Levelling of a surface ripple during wet etching

I want the rate at which a small ripple on a dissolving surface dies out when the etchant must diffuse to the surface through a stagnant liquid layer. I find the concentration over a flat surface, perturb it with a ripple, and read the decay rate from the perturbed flux.

Premises and conventions

The solid lies below the liquid and z points into the liquid. I work in the frame that recedes with the mean surface, so the surface is at

z = h(x,t) = a(t) cos(qx), q = 2π/λ,

with λ the wavelength and a the amplitude from mean to crest. I assume the following.

P1. One etchant species of concentration c and diffusivity D is consumed at the surface by a first-order reaction. The molar flux consumed is k c, with k independent of orientation and curvature.

P2. Each mole of etchant consumed removes a volume Ω of solid. Nothing is redeposited.

P3. The stagnant layer ends at a flat plane z = δ, which follows the mean surface. There c = c₀.

P4. The ripple is small: qa ≪ 1 and a ≪ δ. I keep terms up to first order in a.

P5. The etchant is dilute in the sense Ωc₀ ≪ 1, start-up transients have died out, and the liquid in the layer moves no faster than the receding surface makes it move. I keep the leading order in Ωc₀.

P5 fixes the field equation. Conservation of etchant reads

∂c/∂t + u·∇c = D∇²c,

with u the liquid velocity in the moving frame. The surface speed is Ω times the consumed flux, so it is proportional to Ωc₀. By P5 the same holds for u and for the rate at which the surface shape changes. At fixed D, k, δ and q, both terms on the left therefore carry a factor Ωc₀ that the diffusion term lacks. At leading order

∇²c = 0. (1)

By the same argument, convection relative to the moving surface drops out of the surface balance, which becomes

D ∂c/∂n = k c at z = h, (2)

with n the normal pointing into the liquid.

Step 1: the flat surface

For a = 0, equation (1) gives a linear profile, c = c_s + Gz. Condition (2) gives DG = k c_s, and P3 gives c_s + Gδ = c₀. Eliminating c_s,

G = c₀/(δ + D/k), c_s = DG/k. (3)

The mean etch rate is Ω times the flux:

v = ΩDG = Ωc₀ D/(δ + D/k). (4)

The lengths δ and D/k add like two resistances in series, one for transport and one for reaction.

Step 2: the perturbed concentration

With the ripple present I write

c = c_s + Gz + b f(z) cos(qx), (5)

where b is of first order in a. Equation (1) requires f″ = q²f, and P3 requires f(δ) = 0. With the normalisation f(0) = 1 the solution is

f(z) = sinh[q(δ − z)]/sinh(qδ), so f′(0) = −q coth(qδ). (6)

No other Fourier component appears at first order. A component of wavenumber m ≠ q and amplitude b_m would have no forcing from the ripple, and (2) would demand −Dm coth(mδ) b_m = k b_m. The factors multiplying b_m have opposite signs, so b_m = 0. For m = 0 the factor m coth(mδ) becomes 1/δ, with the same conclusion. The mean etch rate is thus unchanged at first order.

Step 3: the surface condition

The normal derivative is

∂c/∂n = (∂c/∂z − h′ ∂c/∂x)/√(1 + h′²), with h′ = ∂h/∂x.

Both h′ and ∂c/∂x are of first order, so their product is of second order, and so is the change of the square root. Hence ∂c/∂n = ∂c/∂z to first order. The base gradient G does not vary with z, so evaluating it at z = h instead of z = 0 changes nothing. The left side of (2) is

D[G − b q coth(qδ) cos(qx)].

On the right side the base concentration does vary with height:

k[c_s + Ga cos(qx) + b cos(qx)].

The terms without cos(qx) cancel by (3). The coefficients of cos(qx) give

−D q coth(qδ) b = k(Ga + b),

b = −kGa/[k + D q coth(qδ)]. (7)

The sign is negative: a crest draws down the concentration field around it.

Step 4: motion of the surface

The surface recedes along its normal at Ω times the diffusive flux. To first order the normal speed equals the vertical speed, since the two differ by the factor √(1 + h′²). In the frame that already recedes at v,

∂h/∂t = v − ΩD ∂c/∂z at z = h.

The base part ΩDG cancels v, leaving

da/dt = ΩD q coth(qδ) b.

I insert (7) and use ΩDG = v:

da/dt = −v a k q coth(qδ)/[k + D q coth(qδ)].

Dividing numerator and denominator by k coth(qδ) gives

da/dt = −σa, σ = v q/[tanh(qδ) + Dq/k]. (8)

This is the levelling rate. It is positive for every q > 0, so under P1–P5 every small ripple decays, as a(t) = a(0) exp(−σt).

Step 5: thickness removed per e-fold

During one e-fold time 1/σ the mean surface recedes by

Λ = v/σ = tanh(qδ)/q + D/k. (9)

Neither c₀ nor Ω appears in Λ. To reduce the amplitude from a₁ to a₂ I must remove the mean thickness

H = Λ ln(a₁/a₂), (10)

which follows from da/dH = −a/Λ.

Step 6: limits

Long ripples, qδ → 0. Here tanh(qδ)/q → δ, so Λ → δ + D/k. I can check this without the ripple calculation. A broad region raised by h sees a layer of thickness δ − h and etches at Ωc₀D/(δ − h + D/k). The derivative of this rate with respect to h, at h = 0, is v/(δ + D/k), which is the long-wave limit of σ.

Short ripples, qδ ≫ 1. Here tanh(qδ) → 1 and Λ → 1/q + D/k. If the reaction is also fast on the scale of the ripple, Dq/k ≪ 1, then

σ → vq, Λ → 1/q = λ/(2π). (11)

One e-fold then costs a removed thickness of λ/(2π). The two conditions together read 1/δ ≪ q ≪ k/D. Such a range of q requires kδ/D ≫ 1, which is the condition for transport-limited etching of the flat surface.

Slow reaction, k → 0 at fixed q and δ. Here D/k grows without bound, and so does Λ. The surface then recedes without levelling at first order in a.

Between the limits, Λ falls steadily as q rises, because

d/dq [tanh(qδ)/q] = −[sinh(2qδ) − 2qδ]/[2q² cosh²(qδ)] < 0,

where sinh(y) > y for y > 0 gives the sign. At fixed D, k and δ, a shorter ripple therefore needs less removal per e-fold, but never less than D/k.

Numerical illustration: smoothing a model copper film

I take a model copper film in a transport-limited etchant. The metal enters through the mean etch rate, given as v = 20 nm/s. The ripple has a given wavelength λ = 10 µm, and its amplitude is to fall from 100 nm to 10 nm. For the liquid I use assumed parameters: δ = 20 µm, D = 10⁻⁹ m²/s and k = 5 × 10⁻³ m/s.

First the premises. The initial value of qa is 0.063 and a/δ is 0.0050. Equation (4) gives Ωc₀ = v(δ + D/k)/D = 4.0 × 10⁻⁴. The reaction length is D/k = 0.20 µm, so diffusion accounts for 99.0 % of the series resistance δ + D/k, and the model etch is transport-limited.

Next the levelling length. With qδ = 12.6, the first term of (9) is 1.59 µm, and

Λ = 1.79 µm.

The limiting value λ/(2π) is 1.59 µm. The finite reaction rate raises the required removal above it.

The plot below shows Λ from (9) against the wavelength, with δ = 20 µm, D = 10⁻⁹ m²/s and k = 5 × 10⁻³ m/s held fixed. Λ rises from near the floor D/k for short ripples to the plateau δ + D/k for long ones, and comes close to λ/(2π) only in between.

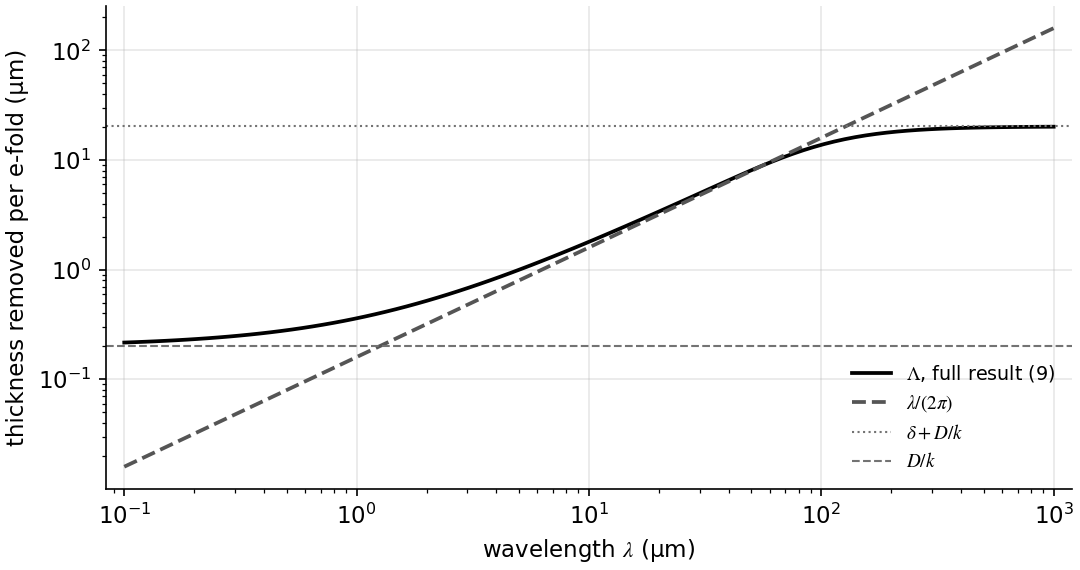

The decay rate is σ = v/Λ = 0.0112 s⁻¹, an e-fold time of 89.6 s. By (10), the reduction from 100 nm to 10 nm removes a mean thickness

H = 4.13 µm

and takes H/v = 206 s. These values belong to the model film and its assumed liquid layer.